## Appendix A. Inferring roughness replication from resonant scatter in a multilayer

### A.1 Model and conventions

A ten-period molybdenum–silicon test stack is illuminated at a vacuum wavelength $\lambda$ = 13.5 nm, and its diffuse scatter is recorded across a resonance. Three quantities are to be inferred: the period $d$, the factor $r$ by which roughness is replicated from one period to the next, and the scattering strength $W$ of the roughness. The stack is represented by a model with the following premises.

1. The wave is scalar, with time factor $e^{-i\omega t}$ and vacuum wavenumber $k=2\pi/\lambda$.
2. It travels in a mean medium of real index $n$, without absorption. The flat outer surface refracts the wave and transmits all its power.
3. Departures from the mean medium scatter once (first Born approximation).
4. There are $N=10$ layers of thickness $t$, standing for molybdenum, whose permittivity differs by a real $\Delta\varepsilon$ from that of the spacers, standing for silicon. With $z$ pointing towards the vacuum, layer $j=0,\dots,N-1$ occupies $jd+h_j<z<jd+t+h_j$. Both of its faces carry the same relief $h_j(x,y)$.
5. The reliefs are statistically homogeneous, have zero mean and satisfy $|q_zh_j|\ll1$, with $q_z$ defined below. The amplitude is kept to first order in them.

The values $n$ = 0.97 and $t$ = 3 nm are assumed parameters. Every inferred value therefore belongs to this model and is no property of molybdenum or silicon.

The angles of incidence and scattering, $\theta_i$ and $\theta_s$, are measured in vacuum from the normal and lie in one plane, with $\theta_s=\theta_i$ for specular reflection. The normal wavenumbers inside the stack, the components of the scattering vector and the phase per period are

$$
\begin{aligned}
k_{zi}&=k\sqrt{n^2-\sin^2\theta_i}, & k_{zs}&=k\sqrt{n^2-\sin^2\theta_s},\\
q_\parallel&=k(\sin\theta_s-\sin\theta_i), & q_z&=k_{zi}+k_{zs},\qquad \psi=q_zd .
\end{aligned}\tag{A1}
$$

### A.2 The forward problem

The Born amplitude is $f=(k^2/4\pi)\int(\varepsilon-n^2)\,e^{-i\mathbf q\cdot\mathbf x}\,d^3x$. The flat parts of the structure contribute at $q_\parallel=0$ and drop out of the diffuse scatter. For layer $j$, the term of first order in $h_j$ in the integral over $z$ is

$$
h_j\left[e^{-iq_z(jd+t)}-e^{-iq_zjd}\right]=-2i\,h_j\sin(q_zt/2)\,e^{-iq_zt/2}\,e^{-ij\psi}.
$$

Each layer thus acts as one rough interface, and all $N$ interfaces have the same weight. Let $\hat h_j$ be the Fourier integral of $h_j$ over the large illuminated area $A$, taken at $q_\parallel$. Then

$$
f=-\frac{ik^2\Delta\varepsilon}{2\pi}\sin(q_zt/2)\,e^{-iq_zt/2}\sum_{j=0}^{N-1}\hat h_j\,e^{-ij\psi}.\tag{A2}
$$

All interfaces are given the same spectrum $S(q_\parallel)=\langle|\hat h_j|^2\rangle/A$, normalised so that the mean-square height is $\int S\,d^2q_\parallel/(2\pi)^2$. Replication is modelled by

$$
\hat h_{j+1}=r\,\hat h_j+\sqrt{1-r^2}\,\hat g_j ,\qquad 0\le r\le1,
$$

where the fresh reliefs $\hat g_j$ have zero mean and spectrum $S$, and are independent of one another and of $\hat h_0$. The factor $r$ may depend on $q_\parallel$. The recursion preserves the spectrum, and repeating it gives

$$
\langle\hat h_j\hat h_l^*\rangle=A\,S\,r^{|j-l|}.\tag{A3}
$$

The measured quantity is the bidirectional reflectance distribution function $B=(dP_s/d\Omega)/(P_i\cos\theta_s)$, where $P_i$ and $P_s$ are the incident and scattered powers. Primes denote angles inside the mean medium. The incident power is the intensity times $A\cos\theta_i'$, and Snell's law gives $n^2\cos\theta_s'\,d\Omega'=\cos\theta_s\,d\Omega$. With $k_z=nk\cos\theta'$ it follows that $B=k^2\langle|f|^2\rangle/(A\,k_{zi}k_{zs})$. Inserting (A2) and (A3) yields

$$
B=N\,K\,W\,G(\psi,r),\qquad K=\frac{k^6\sin^2(q_zt/2)}{4\pi^2k_{zi}k_{zs}},\qquad W=(\Delta\varepsilon)^2S .\tag{A4}
$$

The double sum over interfaces contains $N-m$ pairs at a separation of $m$ periods, so that

$$
G(\psi,r)=\frac1N\sum_{j,l}r^{|j-l|}e^{-i(j-l)\psi}=1+\frac2N\sum_{m=1}^{N-1}(N-m)\,r^m\cos m\psi .\tag{A5}
$$

Uncorrelated roughness, $r=0$, has $G=1$. Hence $G$ is the ratio of the scatter to that from uncorrelated roughness of the same spectrum. For perfectly conformal roughness, $r=1$, the double sum is the squared modulus of a geometric series:

$$
G(\psi,1)=\frac1N\left|\sum_{j=0}^{N-1}e^{-ij\psi}\right|^2=\frac{\sin^2(N\psi/2)}{N\sin^2(\psi/2)}.\tag{A6}
$$

This ratio reaches the peak gain $N$ where $\psi$ is a multiple of $2\pi$, and it vanishes at the other multiples of $2\pi/N$. Every cosine in (A5) averages to zero over a full cycle of $\psi$, so the mean of $G$ is 1 for any $r$. Replication raises the scatter at resonance and lowers it between resonances.

The sensitivity to $r$ follows from the sums $\sum_m m(N-m)=N(N^2-1)/6$ and $\sum_m m(N-m)\cos(2\pi m/N)=-N/[2\sin^2(\pi/N)]$. To first order in $1-r$,

$$
G(2\pi,r)\simeq N-\frac{N^2-1}{3}(1-r),\qquad G\!\left(2\pi\pm\frac{2\pi}{N},r\right)\simeq\frac{1-r}{\sin^2(\pi/N)} .\tag{A7}
$$

A loss of replication lowers the peak and fills the neighbouring zeros. The contrast of the resonance therefore carries $r$, its position carries $d$, and its overall level carries $W$.

### A.3 The data

The $M=7$ readings below were made for this exercise and are rounded as measured data would be. Both angles are moved together so that $q_\parallel$ stays at 0.05 nm⁻¹, a lateral wavelength of 126 nm. All readings then share one value of $W$ and one of $r$. The columns $q_z$ and $K$ follow from (A1) and (A4) and contain none of the unknowns.

| Reading $a$ | $\theta_i$ (deg) | $\theta_s$ (deg) | $B$ (sr⁻¹) | $q_z$ (nm⁻¹) | $K$ (nm⁻⁴) |
|---|---|---|---|---|---|
| 1 | 14 | 20.45 | 0.00641 | 0.8584 | 0.001289 |
| 2 | 18 | 24.61 | 0.0118 | 0.8357 | 0.001332 |
| 3 | 22 | 28.82 | 0.0293 | 0.8082 | 0.001384 |
| 4 | 26 | 33.08 | 0.0463 | 0.7759 | 0.001445 |
| 5 | 30 | 37.40 | 0.0305 | 0.7388 | 0.001514 |
| 6 | 34 | 41.81 | 0.00951 | 0.6968 | 0.001593 |
| 7 | 38 | 46.31 | 0.00479 | 0.6498 | 0.001679 |

Each $\ln B_a$ is assigned an independent Gaussian error of standard deviation $s$ = 0.03. The angles and the wavelength are treated as free of error. It is a premise of the inversion that the maximum near reading 4 is the first-order resonance, $\psi=2\pi$.

### A.4 Inversion

Write $w=\ln(W/W_*)$ with the reference value $W_*$ = 1 nm⁴. The maximum-likelihood estimate minimises

$$
\chi^2=\frac1{s^2}\sum_{a=1}^{M}(e_a-w)^2,\qquad e_a=\ln\frac{B_a}{N K_aW_*\,G(q_{z,a}d,\,r)} .\tag{A8}
$$

Small steps $\delta r$ and $\delta d$ change $e_a$ by $-u_a\delta r-v_a\delta d$. The sensitivities, evaluated at reading $a$, follow from (A5):

$$
\begin{aligned}
u&=\frac{\partial\ln G}{\partial r}=\frac{2}{NG}\sum_{m=1}^{N-1}m(N-m)\,r^{m-1}\cos m\psi,\\
v&=\frac{\partial\ln G}{\partial d}=-\frac{2q_z}{NG}\sum_{m=1}^{N-1}m(N-m)\,r^{m}\sin m\psi .
\end{aligned}\tag{A9}
$$

Let a bar denote the mean over the readings, and define centred sums such as $[uv]=\sum_a(u_a-\bar u)(v_a-\bar v)$. Setting the derivative of the linearised $\chi^2$ with respect to $w$ to zero gives $w=\bar e-\bar u\,\delta r-\bar v\,\delta d$. The other two conditions then read $[uu]\delta r+[uv]\delta d=[ue]$ and $[uv]\delta r+[vv]\delta d=[ve]$. With $D=[uu][vv]-[uv]^2$, their solution is

$$
\delta r=\frac{[vv][ue]-[uv][ve]}{D},\qquad \delta d=\frac{[uu][ve]-[uv][ue]}{D}.\tag{A10}
$$

The iteration starts from a trial value $r$ = 0.8 and from $d=2\pi/q_{z,4}$ = 8.098 nm, which puts the resonance at the largest reading. Three steps of (A10) lead to

- $d$ = 8.121 nm,
- $r$ = 0.850,
- $W=W_*e^{\bar e}$ = 0.501 nm⁴.

The minimum is $\chi^2$ = 4.3, against an expected $M-3=4$ for the linearised model with the stated errors. The next table gives the fitted phases and gains, the conformal gain (A6) at the same phases, and the residuals.

| Reading $a$ | $\psi/2\pi$ | $G(\psi,r)$ | $G(\psi,1)$ | $(e_a-w)/s$ |
|---|---|---|---|---|
| 1 | 1.109 | 0.973 | 0.076 | 0.63 |
| 2 | 1.080 | 1.83 | 0.55 | -1.09 |
| 3 | 1.045 | 4.15 | 5.0 | 0.54 |
| 4 | 1.003 | 6.25 | 9.97 | 0.73 |
| 5 | 0.955 | 4.13 | 4.9 | -0.90 |
| 6 | 0.901 | 1.16 | 5 × 10⁻⁴ | 0.78 |
| 7 | 0.840 | 0.581 | 0.39 | -0.69 |

Reading 6 lies close to the conformal zero at $\psi=2\pi(1-1/N)$. Its value of $B/K$ is 0.19 times that of reading 4, whereas conformal roughness at the fitted period would give a ratio of 5 × 10⁻⁵. The fit attributes this filling of the zero to incomplete replication, as in (A7).

Compared with conformal roughness, the fitted $r$ = 0.850 lowers the peak gain from 10 to 6.3 and fills the zeros on either side, while uncorrelated roughness gives no resonance at all. The figure shows $G$ against $\psi/2\pi$ for these three cases, together with the readings, reduced to $B_a/(NK_aW)$ with the fitted $d$ = 8.121 nm and $W$ = 0.501 nm⁴. The readings follow the curve for incomplete replication across the whole scan.

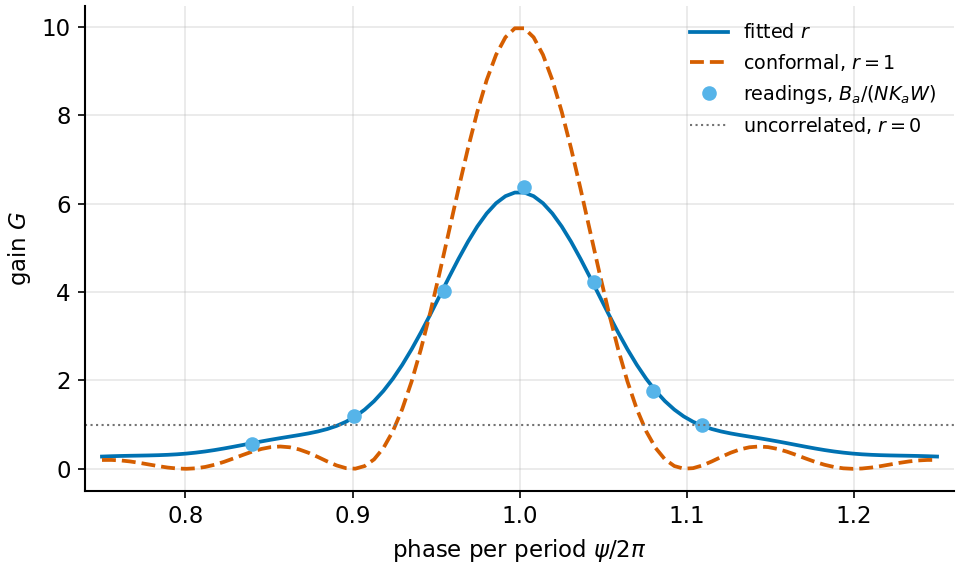

A single reading fixes the product $WG$ and cannot separate its factors. Reading 4 by itself would give $W$ = 0.32 nm⁴ if the roughness were taken as conformal, and 3.2 nm⁴ if it were taken as uncorrelated.

### A.5 Propagation of random errors

Let the $e_a$ be perturbed by small amounts $\eta_a$. To first order, and with products of perturbations and residuals dropped, the fitted parameters move by

$$
\delta r=\frac{[vv][u\eta]-[uv][v\eta]}{D},\quad
\delta d=\frac{[uu][v\eta]-[uv][u\eta]}{D},\quad
\delta w=\bar\eta-\bar u\,\delta r-\bar v\,\delta d .\tag{A11}
$$

Since $[u\eta]=\sum_a(u_a-\bar u)\eta_a$, independent errors of variance $s^2$ give $[u\eta]$ and $[v\eta]$ the variances $s^2[uu]$ and $s^2[vv]$ and the covariance $s^2[uv]$. The mean $\bar\eta$ has variance $s^2/M$. It is uncorrelated with both sums, because centred values add up to zero. Squaring (A11) and averaging gives

$$
\begin{aligned}
\sigma_r^2&=\frac{s^2[vv]}{D},\qquad \sigma_d^2=\frac{s^2[uu]}{D},\qquad C_{rd}=-\frac{s^2[uv]}{D},\\
\sigma_w^2&=\frac{s^2}{M}+\bar u^2\sigma_r^2+\bar v^2\sigma_d^2+2\bar u\bar v\,C_{rd},
\end{aligned}\tag{A12}
$$

where $C_{rd}$ is the covariance of $r$ and $d$.

At the solution, $[uu]$ = 57.6, $[vv]$ = 31.7 nm⁻² and $[uv]$ = 0.63 nm⁻¹, while $\bar u$ = −1.25 and $\bar v$ = −0.33 nm⁻¹. Hence $\sigma_r$ = 0.0040 and $\sigma_d$ = 0.0053 nm, and the relative error of $W$ is $\sigma_w$ = 0.012. The correlation coefficient of $r$ and $d$ is -0.01, so the scan determines the two almost independently.

### A.6 Propagation of systematic errors

Equation (A11) also applies to perturbations shared by the readings. Four are considered.

**Calibration.** A common scale error adds the same constant $c$ to every $e_a$. The centred sums $[u\eta]$ and $[v\eta]$ vanish, so $\delta w=c$, and $r$ and $d$ are unchanged.

**Background.** A small unsubtracted constant $b$ in $B$ gives $\eta_a=b/B_a$, which is largest at the weakest readings.

**Layer thickness.** Raising the assumed thickness by $\delta t$ changes $K$ and gives $\eta=-q_z\cot(q_zt/2)\,\delta t$ at each reading.

**Mean index.** From (A1), $\partial k_z/\partial n=nk^2/k_z$ for either wave, and therefore $\partial q_z/\partial n=nk^2q_z/(k_{zi}k_{zs})$. Raising the assumed index by $\delta n$ changes both $K$ and $G$:

$$
\eta=-nk^2\left[\frac{v\,d+q_zt\cot(q_zt/2)}{k_{zi}k_{zs}}-\frac1{k_{zi}^2}-\frac1{k_{zs}^2}\right]\delta n .\tag{A13}
$$

With assumed sizes for the four perturbations, (A11) gives the following shifts.

| Source | Assumed size | $\delta d$ (nm) | $\delta r$ | $\delta w$ |
|---|---|---|---|---|
| Calibration | $c$ = 0.05 | 0 | 0 | 0.050 |
| Background | $b$ = 0.0002 sr⁻¹ | 0.0006 | -0.0037 | 0.014 |
| Layer thickness | $\delta t$ = 0.1 nm | -0.0026 | 0.0001 | -0.035 |
| Mean index | $\delta n$ = 0.005 | -0.0575 | 0.0034 | -0.008 |

The background lowers the fitted $r$: it fills the minima of the scan, as a loss of replication does. The index shifts the period by 11 times its random error. The reason is that the resonance fixes the product $q_zd$, while $q_z$ is calculated from $n$. Holding that product constant at reading 4 gives $\delta d=-d\,nk^2\,\delta n/(k_{zi}k_{zs})$ = -0.057 nm, within a tenth of the shift in the table.

Treating the four assumed sizes as independent standard uncertainties, and adding their effects in quadrature to (A12), gives

- $d$ = 8.12 ± 0.06 nm, with the mean index as the largest source of error;
- $r$ = 0.850 ± 0.006;
- $W$ = 0.50 ± 0.03 nm⁴, with the calibration as the largest source of error.

The peak gain depends on the fitted parameters through $r$ alone, so its error is $\partial G(2\pi,r)/\partial r$ times that of $r$. It is 6.3 ± 0.1, compared with $N=10$ for conformal roughness and 1 for uncorrelated roughness.

The values of $r$ and $W$ refer to the one lateral wavenumber of the scan. Contrast and spectrum enter (A4) through their product $W$, so $S=W/(\Delta\varepsilon)^2$ requires a separate value of $\Delta\varepsilon$. A relative error in that value enters $S$ doubled and leaves $d$, $r$ and the peak gain unchanged.